# Doppler-free two-photon line: response to a changed condition

Two equal counter-propagating beams excite a hydrogen process gas on a two-photon line of the H$_2$ X–EF kind. One condition is then changed at a time. Which way does the narrow line respond, and by how much?

1. The gas is cooled from 300 K to 100 K.
2. The return beam is weakened to a fraction $r=$ 0.25 of its intensity.
3. Both beams are doubled in intensity.
4. The return beam is tilted by $\theta=$ 0.0002 rad away from exact counter-propagation.

## Model and conventions

The model molecule has mass $m=$ 2.016 amu and a transition angular frequency $\omega_0=4\pi c/\lambda$ with $\lambda=$ 202 nm. Both beams are plane waves of angular frequency $\omega$ with the same linear polarisation, perpendicular to the plane of the tilt. Their intensities are $I_1$ and $I_2$, both equal to $I$ at the start.

The detuning is $\delta=2\omega-\omega_0$. All widths and shifts refer to the sum frequency $2\omega$, so the laser frequency itself moves by half of each shift. Values in Hz are angular frequencies divided by $2\pi$.

The upper level decays at the rate $\Gamma$, and collisions are left out. The density of molecules in the initial state is held fixed. Three parameters are assumed:

- the linewidth, $\Gamma/2\pi=$ 2 MHz;
- the two-photon Rabi frequency of one beam, $|M|I/2\pi=$ 10 kHz;
- the ac Stark shift of the transition per beam, $\kappa I/2\pi=$ 50 kHz, taken as positive.

The numbers below therefore belong to the model.

## The line shape

**Strength.** The intermediate states are taken to be so far detuned that one constant $M$ serves every order of absorption. The two-photon coupling is then proportional to the square of the field:

$$\Omega(\mathbf r)=M\left(\sqrt{I_1}\,e^{i\mathbf k_1\cdot\mathbf r}+\sqrt{I_2}\,e^{i\mathbf k_2\cdot\mathbf r}\right)^2 .$$

Its three terms transfer the momenta $2\hbar\mathbf k_1$, $2\hbar\mathbf k_2$ and $\hbar(\mathbf k_1+\mathbf k_2)$. A homogeneous thermal gas is a mixture of momentum eigenstates, and the three final momentum states are orthogonal, so the rates add without interference. For a term of magnitude $\Omega_j\ll\Gamma$, with its resonance at $\delta=s$,

$$R_j=\frac{\Omega_j^2}{4}\,\frac{\Gamma}{(\delta-s)^2+\Gamma^2/4},\qquad \int R_j\,d\delta=\frac{\pi}{2}\Omega_j^2 .$$

The mixed term has $\Omega_{12}=2|M|\sqrt{I_1I_2}$. Its peak rate is $4|M|^2I_1I_2/\Gamma$. The other two terms form the Doppler pedestal. The ratio of areas is

$$\frac{A_{\rm narrow}}{A_{\rm pedestal}}=\frac{4I_1I_2}{I_1^2+I_2^2},$$

which equals 2 for equal beams.

**Position.** Absorption raises the rest mass by $\hbar\omega_0/c^2$. For a transferred momentum $\hbar\mathbf K$, energy conservation reads

$$2\hbar\omega+\frac{p^2}{2m}=\hbar\omega_0+\frac{|\mathbf p+\hbar\mathbf K|^2}{2(m+\hbar\omega_0/c^2)}+\hbar\kappa(I_1+I_2).$$

The Stark term contains the spatial mean of the intensity, because that is its diagonal element in a momentum eigenstate. With $\mathbf v=\mathbf p/m$, and with the leading term in $\hbar\omega_0/mc^2$ kept for each power of $K$,

$$\delta=\mathbf K\cdot\mathbf v+\frac{\hbar K^2}{2m}-\frac{\omega_0v^2}{2c^2}+\kappa(I_1+I_2).$$

Exact counter-propagation gives $\mathbf K=0$ for the mixed term. The first-order Doppler shift and the recoil shift both vanish. The thermal mean $\langle v^2\rangle=3k_BT/m$ turns the third term into $-3\omega_0k_BT/(2mc^2)$. To first order in this shift divided by $\Gamma$, the averaged line is a Lorentzian displaced by the mean.

**Contrast.** Each pedestal term has $K=\omega_0/c$, hence a Gaussian standard deviation $\sigma=(\omega_0/c)\sqrt{k_BT/m}$. For $\Gamma\ll\sigma$ and a recoil much smaller than $\sigma$, the narrow peak divided by the pedestal height is

$$C=\frac{8I_1I_2}{I_1^2+I_2^2}\sqrt{\frac{2}{\pi}}\,\frac{\sigma}{\Gamma}.$$

**Starting values.** The peak rate is 1260 s$^{-1}$ per molecule and $C=$ 1.76 × 10⁴. The second-order Doppler shift is −61.3 kHz and the Stark shift is +100 kHz.

## Prediction by reasoning

**Cooling.** The second-order Doppler shift is negative and proportional to $T$. Cooling shrinks it, so the line moves up. Every molecule still contributes to the narrow peak, whose height stays the same to first order in the shift. The pedestal keeps its area but narrows as $\sqrt T$. It therefore grows taller, and the contrast falls.

**Weaker return beam.** The narrow line needs one photon from each beam, so its strength falls in proportion to $r$. The pedestal of the forward beam remains, so the area ratio and the contrast fall too. The positive Stark shift loses part of its source, and the line moves down.

**Both beams doubled.** Narrow line and pedestal both scale as intensity squared. The peak grows fourfold at unchanged contrast. The Stark shift is linear in intensity and doubles, so the line moves up.

**Tilt.** The two photon momenta no longer cancel. A residual first-order Doppler effect spreads the resonances symmetrically, which lowers and broadens the peak at constant area. Both wings of this spread belong to molecules that are fast along $\mathbf K$, and the second-order shift moves them further down than those at the centre. The line is thus skewed towards low frequency. The mean second-order shift is unchanged, so the maximum moves up. The recoil term is positive and acts in the same direction.

## Prediction by calculation

**Cooling** from $T$ to $T'$ displaces the line by $+3\omega_0k_B(T-T')/(2mc^2)$ and multiplies the contrast by $\sqrt{T'/T}$.

**Weakening** sets $I_2=rI$. The peak is multiplied by $r$ and the contrast by $2r/(1+r^2)$. The area ratio becomes $4r/(1+r^2)$, and the displacement is $-(1-r)\kappa I$.

**Doubling** raises the total Stark shift from $2\kappa I$ to $4\kappa I$, a displacement of $+2\kappa I$.

**Tilting** gives $K=|\mathbf k_1+\mathbf k_2|=(\omega_0/c)\sin(\theta/2)$. The residual Doppler distribution has the standard deviation $\sigma_\theta=K\sqrt{k_BT/m}$, here 1.10 MHz. To average the Lorentzian, write it with $\gamma=\Gamma/2$ as

$$\frac{\gamma^2}{t^2+\gamma^2}=\gamma\int_0^\infty e^{-\gamma\tau}\cos(t\tau)\,d\tau .$$

The Gaussian average of $\cos(t\tau)$ is $e^{-\sigma_\theta^2\tau^2/2}$. The remaining integral gives the factor by which the peak falls:

$$V=\sqrt\pi\,x\,e^{x^2}\operatorname{erfc}(x),\qquad x=\frac{\Gamma}{2\sqrt2\,\sigma_\theta}.$$

Tilting the return beam lowers the narrow peak by this factor $V$, plotted here against $\theta$ for $T=$ 300 K and $\Gamma/2\pi=$ 2 MHz. The peak keeps almost its full height at the smallest angles and falls steadily as the tilt grows. At the marked angle of 0.0002 rad, $V=$ 0.625.

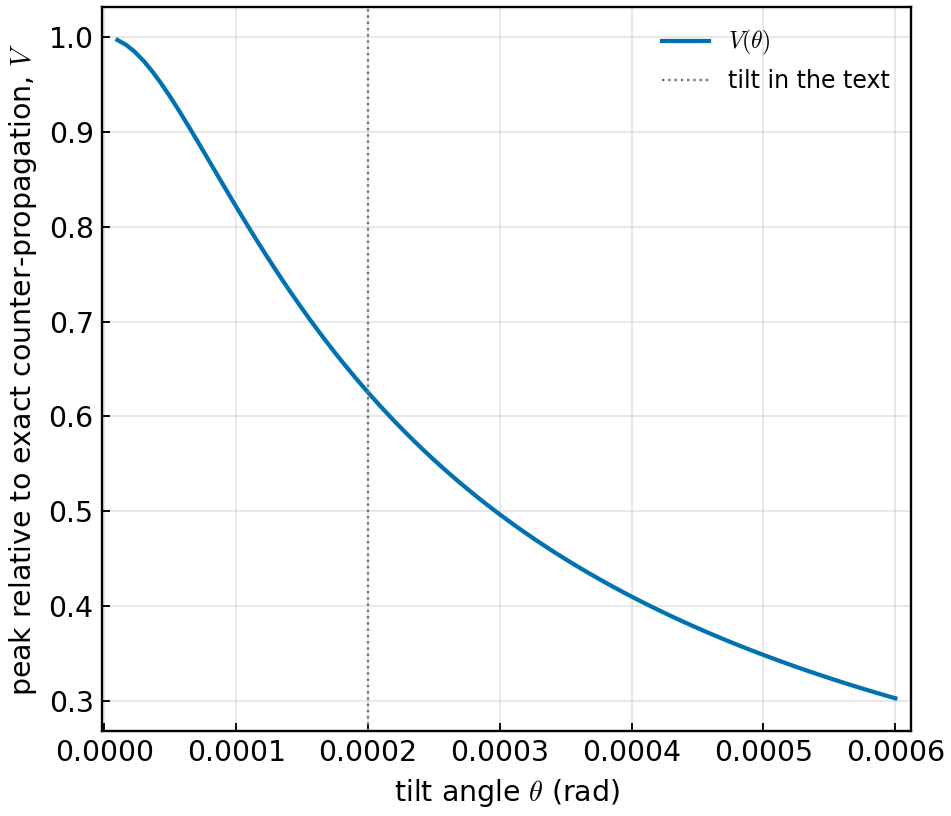

For the position, let $t=\mathbf K\cdot\mathbf v$ be the first-order shift, with the Gaussian distribution $G(t)$. At fixed $t$ the mean second-order shift is $-\beta(2+t^2/\sigma_\theta^2)$ with $\beta=\omega_0k_BT/(2mc^2)$. Let $P(\delta)$ be the line averaged over the first-order shift alone, with $\delta$ counted from the Stark and recoil shifts:

$$P(\delta)\propto\int_0^\infty e^{-\gamma\tau-\sigma_\theta^2\tau^2/2}\cos(\delta\tau)\,d\tau .$$

Since $t^2G/\sigma_\theta^2=G+\sigma_\theta^2G''$, the line to first order in $\beta/\Gamma$ is $P+3\beta P'+\beta\sigma_\theta^2P'''$. Its maximum lies at $-3\beta-\beta\sigma_\theta^2P''''(0)/P''(0)$. The first term is the second-order shift before the tilt. With $z=\sigma_\theta\tau$ and the recoil added, the tilt therefore displaces the peak by

$$\Delta_\theta=\beta\,\frac{\int_0^\infty z^4e^{-\sqrt2\,xz-z^2/2}\,dz}{\int_0^\infty z^2e^{-\sqrt2\,xz-z^2/2}\,dz}+\frac{\hbar K^2}{2m}.$$

| Change | Narrow peak, relative to start | Area ratio | Contrast, relative to start | Displacement in $2\omega$ |
|---|---|---|---|---|
| Cooling | 1 | 2 | 0.577 | +40.9 kHz |
| Weaker return beam | 0.25 | 0.941 | 0.471 | −37.5 kHz |
| Both beams doubled | 4 | 2 | 1 | +100 kHz |
| Tilt | 0.625 | 2 | 0.625 | +38.3 kHz |

## Answer

The calculation confirms each predicted sign. In this model, doubling both beams displaces the line most. The tilt multiplies the peak by 0.625 and displaces it by +38.3 kHz.